# Calorimetry, compression and a transition pressure

Calorimetry can give the energy difference between two phases at zero pressure. Diffraction under load gives their volumes. Together, these fix the pressure at which the phases coexist.

The curves below test this link for two model phases at zero temperature, with volumes from Murnaghan equations of state. Phase 1 is stable at zero pressure; phase 2 is denser and stiffer. $V_1$ and $V_2$ are volumes per atom, and $E_1$ and $E_2$ are energies per atom at $P=0$.

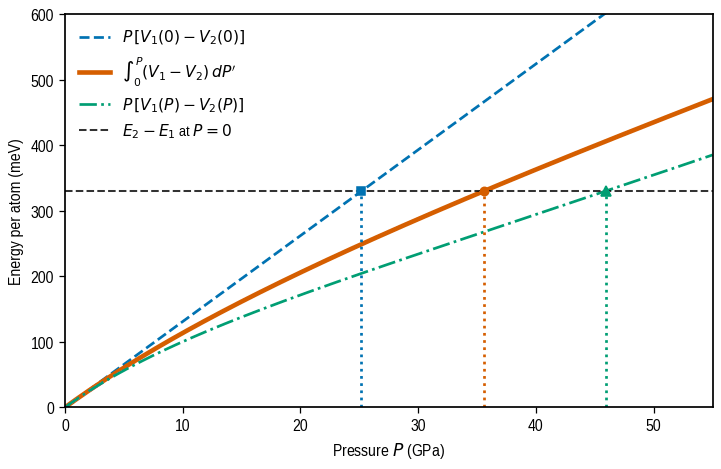

**1. From volume to energy.** At fixed pressure and zero temperature, the stable phase has the lower enthalpy, $H=E+PV$, where $E$ is now the energy at that pressure. Along a compression curve $dE=-P\,dV$, so $dH=V\,dP$. Hence

$$H_2-H_1=(E_2-E_1)_{P=0}-\int_0^P (V_1-V_2)\,dP'.$$

The horizontal line is the calorimetric term; the orange curve is the diffraction term. Coexistence is where they meet: follow the orange dotted line down to read the pressure.

**2. The common start.** At low pressure the volumes have hardly changed, so all three curves leave the origin with the slope $V_1(0)-V_2(0)=2.1$ Å$^3$, or 13.1 meV per GPa. The blue line keeps that slope forever.

**3. The fan.** Phase 1 is softer and shrinks faster, so the volume difference falls. To first order, write it as $\Delta V_0-sP$, with $s>0$. Then

- orange: $\Delta V_0P-\tfrac12 sP^2$
- teal: $\Delta V_0P-sP^2$

Teal should therefore drop below blue twice as far as orange does. At 20 GPa the drops are about 90 and 55 meV, a ratio nearer 1.6. The difference in volume is falling ever more slowly: under pressure, the rate at which phase 1 shrinks drops more than that of phase 2, so the two rates draw closer together.

**4. What teal measures.** At coexistence the enthalpies are equal, so the energy difference between the *compressed* phases is exactly $P(V_1-V_2)$. That is the height of teal on the orange dotted line, not at teal's own triangle. It lies about 60 meV below the calorimetric value. This gap is the extra elastic energy that phase 1, the softer one, has stored on the way up.

**5. Running the link backwards.** Given the equilibrium transition pressure and both compression curves, the height of orange predicts the calorimetric result. Between 30 and 40 GPa orange climbs by roughly 75 meV, so an error of 1 GPa in the transition pressure shifts the predicted energy by only 7 or 8 meV per atom. The price is that phase 2 must be followed, or reliably extrapolated, down to zero pressure, where it is only metastable.

The run behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
